\section*{Harmonic upper bound on the range in a compound}

\subsection*{Statement}

An ion enters an amorphous compound of $m\ge 2$ components with kinetic energy $E_0$. Let $R$ be its path length in the compound. Let $R_i$ be the path length of the same ion, from the same energy, in a fictitious target that contains component $i$ alone at the atomic density $n_i$ which that component has in the compound. If stopping powers add, then
\begin{equation}
R\;\le\;R_{\mathrm h},\qquad 
R_{\mathrm h}=\left(\sum_{i=1}^{m}\frac{1}{R_i}\right)^{-1}.
\label{eq:bound}
\end{equation}
Equality holds if and only if all component stopping powers have the same energy dependence, that is, if their ratios do not depend on energy for $0<E\le E_0$.

The difference between the two sides is a sum of non-negative integrals. With the constant weights $w_i$ and the energy-dependent stopping fractions $p_i$,
\begin{equation}
w_i=\frac{R_{\mathrm h}}{R_i},\qquad p_i(E)=\frac{S_i(E)}{S(E)},
\label{eq:weights}
\end{equation}
where $S_i$ is the stopping power of component $i$ and $S$ that of the compound, it is
\begin{equation}
R_{\mathrm h}-R=\sum_{i=1}^{m}\int_0^{E_0}\frac{\left[w_i-p_i(E)\right]^2}{S_i(E)}\,dE .
\label{eq:gap}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The ion loses energy continuously. Stopping power is the positive quantity $S=-dE/dx$, where $x$ is the distance travelled along the path.
\item Stopping powers add: $S(E)=\sum_i S_i(E)$ with $S_i(E)=n_i\sigma_i(E)$. The stopping cross section $\sigma_i$ per atom, an energy times an area, is the same in the compound and in the fictitious target.
\item Each $S_i$ is positive and continuous for $0<E\le E_0$, and each $R_i$ is finite.
\item The path ends when the kinetic energy reaches zero.
\end{enumerate}

Premise 1 gives $dx=-dE/S(E)$. Integration from the entry energy down to zero, with the limits then exchanged, yields
\begin{equation}
R=\int_0^{E_0}\frac{dE}{S(E)},\qquad
R_i=\int_0^{E_0}\frac{dE}{S_i(E)} .
\label{eq:ranges}
\end{equation}
Since $S\ge S_i$, the first integral is no larger than the second, so $R$ is finite as well.

\subsection*{Forms for use}

\paragraph{Conversion from elemental targets.} Write $Q_i=\int_0^{E_0}dE/\sigma_i(E)$, a number of atoms per area. Then $R_i=Q_i/n_i$. If $R_i^{0}$ is the path length in an elemental target of atomic density $n_i^{0}$ with the same $\sigma_i$, then $Q_i=n_i^{0}R_i^{0}$, and therefore
\begin{equation}
R_i=\frac{n_i^{0}}{n_i}\,R_i^{0},\qquad
R_{\mathrm h}=\left(\sum_i\frac{n_i}{n_i^{0}R_i^{0}}\right)^{-1}.
\label{eq:conversion}
\end{equation}
The elemental path lengths thus enter after rescaling to the partial densities.

\paragraph{Depth.} For an ion that enters at the surface, the final depth is $z=\int_0^R\cos\theta\,dx$, where $\theta$ is the angle between the direction of motion and the inward normal. Because $\cos\theta\le1$, every ion obeys $z\le R\le R_{\mathrm h}$. The mean depth at normal incidence, which is the mean projected range, obeys the same bound.

\paragraph{Grouping.} Suppose that the path length $R_G$ is known for a group $G$ of components taken together at their partial densities. Applied to the group, (\ref{eq:bound}) gives $1/R_G\ge\sum_{i\in G}1/R_i$. Applied to the compound with the group as one component, it gives
\begin{equation}
R\le\left(\frac1{R_G}+\sum_{i\notin G}\frac1{R_i}\right)^{-1}\le R_{\mathrm h}.
\label{eq:group}
\end{equation}
Knowledge of a joint range therefore never weakens the bound.

\paragraph{Lower bound.} If $p_i(E)\ge m_i\ge0$ for $0<E\le E_0$, then
\begin{equation}
R\ge R_{\mathrm h}\sum_{i=1}^{m}m_i .
\label{eq:lower}
\end{equation}
Together with (\ref{eq:bound}) this encloses the compound range between two multiples of $R_{\mathrm h}$.

\subsection*{Proof of the bound}

\paragraph{Step 1: an identity at fixed energy.} Let $w_1,\dots,w_m$ be any constants with $\sum_iw_i=1$. Expand the square:
\begin{equation}
\sum_i\frac{(w_i-p_i)^2}{S_i}
=\sum_i\frac{w_i^2}{S_i}-2\sum_i\frac{w_ip_i}{S_i}+\sum_i\frac{p_i^2}{S_i}.
\label{eq:expand}
\end{equation}
From $p_i=S_i/S$ follow $p_i/S_i=1/S$ and $p_i^2/S_i=p_i/S$. Since both the $w_i$ and the $p_i$ sum to one, the second term equals $-2/S$ and the third equals $1/S$. Hence
\begin{equation}
\frac1S=\sum_i\frac{w_i^2}{S_i}-\sum_i\frac{(w_i-p_i)^2}{S_i}.
\label{eq:pointwise}
\end{equation}

\paragraph{Step 2: integration over energy.} The functions $1/S$ and $1/S_i$ are integrable by premise 3, and the $w_i$ are constants. Integration of (\ref{eq:pointwise}) and use of (\ref{eq:ranges}) give
\begin{equation}
R=\sum_iw_i^2R_i-\sum_i\int_0^{E_0}\frac{(w_i-p_i)^2}{S_i}\,dE .
\label{eq:integrated}
\end{equation}
The last sum is not negative, so $R\le\sum_iw_i^2R_i$ for every admissible set of weights.

\paragraph{Step 3: the best weights.} By the definition of $R_{\mathrm h}$, $\sum_i1/R_i=1/R_{\mathrm h}$. Therefore
\begin{align}
\sum_iR_i\left(w_i-\frac{R_{\mathrm h}}{R_i}\right)^2
&=\sum_iw_i^2R_i-2R_{\mathrm h}\sum_iw_i+R_{\mathrm h}^2\sum_i\frac1{R_i}\nonumber\\
&=\sum_iw_i^2R_i-R_{\mathrm h}.
\label{eq:weightsquare}
\end{align}
The left side is zero for $w_i=R_{\mathrm h}/R_i$ and positive for every other choice. These weights are positive and sum to one, so they are admissible, and they make $\sum_iw_i^2R_i$ equal to its least value $R_{\mathrm h}$. Inserted in (\ref{eq:integrated}), they give (\ref{eq:gap}). Its right side is not negative, which proves (\ref{eq:bound}).

\paragraph{Step 4: equality.} Suppose that $R=R_{\mathrm h}$. Each integrand in (\ref{eq:gap}) is continuous and non-negative, so a vanishing total requires every integrand to vanish at every energy in $0<E\le E_0$. Thus $p_i(E)=w_i$, or $S_i(E)=w_iS(E)$: all component stopping powers are constant multiples of one function.

Conversely, let $S_i(E)=c_ig(E)$ with positive constants $c_i$. With $G=\int_0^{E_0}dE/g$, the ranges are $R_i=G/c_i$ and $R=G/\sum_ic_i$. Then $\sum_i1/R_i=\sum_ic_i/G=1/R$, and equality holds. This completes the proof.

\subsection*{Proof of the lower bound}

Define the average of a function $f(E)$ along the path in the compound by
\begin{equation}
\langle f\rangle=\frac1R\int_0^{R}f\,dx=\frac1R\int_0^{E_0}\frac{f(E)}{S(E)}\,dE .
\label{eq:average}
\end{equation}
Because $1/(p_iS)=1/S_i$, this gives $\langle1/p_i\rangle=R_i/R$. Summation of the reciprocals then gives
\begin{equation}
\frac{R}{R_{\mathrm h}}=\sum_i\frac{R}{R_i}=\sum_i\frac1{\langle1/p_i\rangle}.
\label{eq:harmonicmean}
\end{equation}
The ratio of the compound range to its bound is the sum of the harmonic means of the stopping fractions along the path. If $m_i>0$, then $1/p_i\le1/m_i$, hence $1/\langle1/p_i\rangle\ge m_i$. If $m_i=0$, the same inequality holds because the left side is positive. Summation over $i$ proves (\ref{eq:lower}).

\subsection*{A case in closed form}

Let component 1 have a constant stopping power $A$ and component 2 a stopping power proportional to velocity,
\begin{equation}
S_1=A,\qquad S_2=At\sqrt{E/E_0},\qquad t>0 .
\label{eq:toy}
\end{equation}
The parameter $t$ is the ratio $S_2/S_1$ at the entry energy. Put $E=E_0u^2$, so that $dE=2E_0u\,du$. The separate ranges are
\begin{equation}
R_1=\frac{E_0}{A},\qquad R_2=\frac{E_0}{A}\int_0^1\frac{2u}{tu}\,du=\frac{2E_0}{At},
\label{eq:toyranges}
\end{equation}
and therefore $R_{\mathrm h}=2E_0/[A(2+t)]$. For the compound, the decomposition $u/(1+tu)=[1-1/(1+tu)]/t$ gives
\begin{equation}
R=\frac{E_0}{A}\int_0^1\frac{2u}{1+tu}\,du
=\frac{2E_0}{A}\,\frac{t-\ln(1+t)}{t^2}.
\label{eq:toycompound}
\end{equation}
The ratio is
\begin{equation}
\frac{R}{R_{\mathrm h}}=\frac{(2+t)\left[t-\ln(1+t)\right]}{t^2}.
\label{eq:toyratio}
\end{equation}
It is below one for every $t>0$, because the two energy dependences differ. With $\ln(1+t)=t-t^2/2+t^3/3-\dots$ it becomes $1-t/6+O(t^2)$ for small $t$. For $t\to\infty$ it tends to one, since $\ln(1+t)/t\to0$. The bound thus becomes sharp in both limits in which one component supplies all the stopping at the entry energy.

The plot below shows the ratio (\ref{eq:toyratio}) as a function of $t$, the only parameter on which it depends, together with the upper bound. The curve approaches the bound on both sides and has its minimum, $R/R_{\mathrm h}=0.896$, near $t=3.5$.

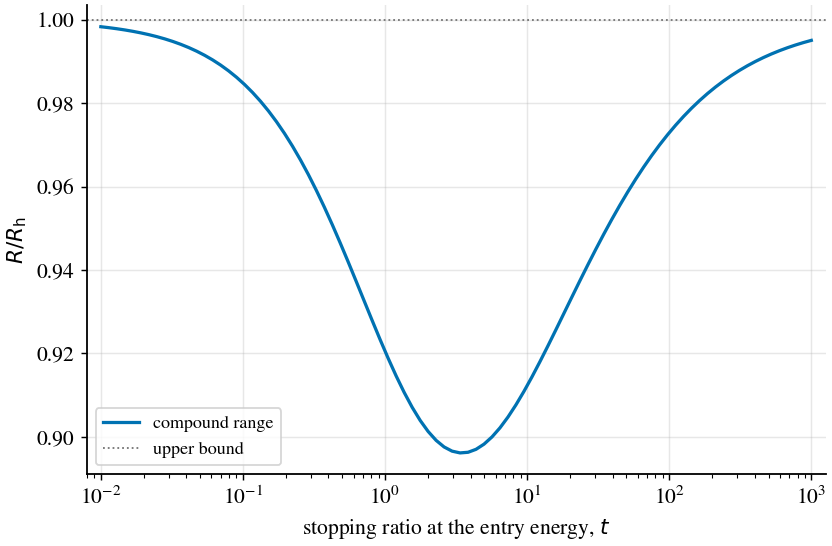

\subsection*{Numerical illustration: Al at 200 keV in amorphous SiC}

The target is a model of amorphous SiC with equal partial densities $n_{\mathrm{Si}}=n_{\mathrm C}=n$, where $n=45\ \mathrm{nm^{-3}}$ is assumed. The ion has atomic number $Z=13$ and mass $M=26.98$ atomic mass units. For the targets, $Z_{\mathrm{Si}}=14$, $Z_{\mathrm C}=6$, and the masses are $M_{\mathrm{Si}}=28.09$ and $M_{\mathrm C}=12.01$ in the same unit.

\paragraph{Stopping model.} The cross section of each component is taken as a nuclear part plus an electronic part of Lindhard--Scharff form, proportional to velocity:
\begin{equation}
\sigma_i(E)=B_i\,s(\varepsilon_i)+K_i\sqrt{E/E_0},\qquad
s(\varepsilon)=\frac{\ln(1+\varepsilon)}{2\left(\varepsilon+b\sqrt{\varepsilon}\right)} .
\label{eq:model}
\end{equation}
The function $s$ is an assumed form with the assumed parameter $b=0.15$. With $q^2=e^2/(4\pi\epsilon_0)$, Bohr radius $a_0$, Bohr velocity $v_0$, and $D_i=Z^{2/3}+Z_i^{2/3}$, the model uses
\begin{align}
a_i&=\left(\frac{9\pi^2}{128}\right)^{1/3}\frac{a_0}{\sqrt{D_i}},&
\varepsilon_i&=\frac{a_iM_i}{ZZ_iq^2(M+M_i)}\,E,\nonumber\\
B_i&=4\pi a_iZZ_iq^2\frac{M}{M+M_i},&
K_i&=\frac{8\pi q^2a_0Z^{7/6}Z_i}{D_i^{3/2}}\,\frac{\sqrt{2E_0/M}}{v_0}.
\label{eq:coefficients}
\end{align}
The coefficients are:
\begin{center}
\begin{tabular}{lccc}
component & $\varepsilon_i(E_0)$ & $B_i$ (eV\,nm$^2$) & $K_i$ (eV\,nm$^2$)\\
\hline
Si & 5.42 & 22.4 & 7.65\\
C & 8.65 & 15.4 & 4.77
\end{tabular}
\end{center}

For small $\varepsilon$, $s(\varepsilon)$ approaches $\sqrt{\varepsilon}/(2b)$. Each $\sigma_i$ is then proportional to $\sqrt E$ near zero energy, its reciprocal is integrable, and premise 3 is met.

\paragraph{Ranges.} With $E=E_0u^2$ the integrals to be evaluated are
\begin{equation}
R_i=\frac{E_0}{n}\int_0^1\frac{2u\,du}{\sigma_i(E_0u^2)},\qquad
R=\frac{E_0}{n}\int_0^1\frac{2u\,du}{\sigma_{\mathrm{Si}}(E_0u^2)+\sigma_{\mathrm C}(E_0u^2)} .
\label{eq:numerical}
\end{equation}
They give
\begin{center}
\begin{tabular}{lc}
quantity & value (nm)\\
\hline
$R_{\mathrm{Si}}$, silicon alone at density $n$ & 432.43\\
$R_{\mathrm C}$, carbon alone at density $n$ & 713.26\\
$R_{\mathrm h}=R_{\mathrm{Si}}R_{\mathrm C}/(R_{\mathrm{Si}}+R_{\mathrm C})$ & 269.212\\
$R$, direct integration & 269.059
\end{tabular}
\end{center}

\paragraph{Difference.} For two components, $w_{\mathrm C}-p_{\mathrm C}=-(w_{\mathrm{Si}}-p_{\mathrm{Si}})$, and $1/S_{\mathrm{Si}}+1/S_{\mathrm C}=1/(S\,p_{\mathrm{Si}}p_{\mathrm C})$. Equation (\ref{eq:gap}) therefore reduces to
\begin{equation}
R_{\mathrm h}-R=\int_0^{E_0}\frac{(w_{\mathrm{Si}}-p_{\mathrm{Si}})^2}{p_{\mathrm{Si}}\,p_{\mathrm C}}\,\frac{dE}{S}.
\label{eq:binary}
\end{equation}
Here $w_{\mathrm{Si}}=0.623$, and the integral is 0.153 nm, in agreement with the difference of the two ranges. The silicon fraction of the stopping power is 0.627 at 200 keV and 0.580 at 2 keV. The two energy dependences thus differ, and the inequality is strict.

In this model the harmonic formula exceeds the compound path length by 0.057 per cent. This percentage does not depend on the assumed density $n$, because $R$ and $R_{\mathrm h}$ are both proportional to $1/n$. The model path length of Al at 200 keV in amorphous SiC is 269.1 nm, and its harmonic upper bound is 269.2 nm.